# A stretched crystal under constant tension

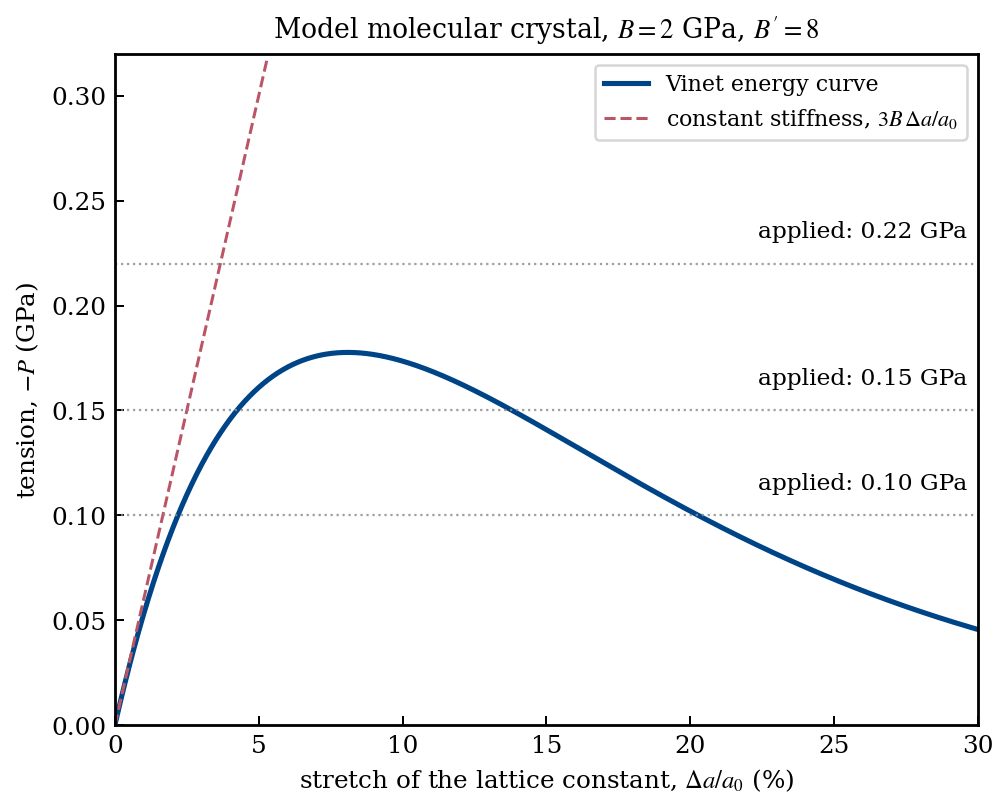

A model cubic molecular crystal is held under a constant hydrostatic tension of 0.15 GPa. The blue curve gives the tension with which the crystal resists uniform stretching. It is stretched further, to 12 %, and released from rest with the load still on. Its motion is strongly damped and stays uniform. What happens?

**A.** It expands without limit, because it is past the peak.  
**B.** It contracts to the left crossing of the blue curve with the 0.15 GPa line.  
**C.** It expands to the right crossing and settles there.  
**D.** It contracts to where the dashed line meets 0.15 GPa.

**Answer: B.** At 12 % the blue curve lies above the load line, so the crystal pulls inward harder than the load pulls outward. This holds all the way down to the left crossing. Below that, the load wins, so the equilibrium is stable from both sides.

- **A** fails because the peak sets the greatest load the crystal can balance. At a smaller load, the point of no return is the right crossing.
- **C** fails because the net pull at 12 % is inward. The right crossing is also unstable: just beyond it, the load wins.
- **D** fails because the dashed line ignores softening. At that stretch the real curve is below the load.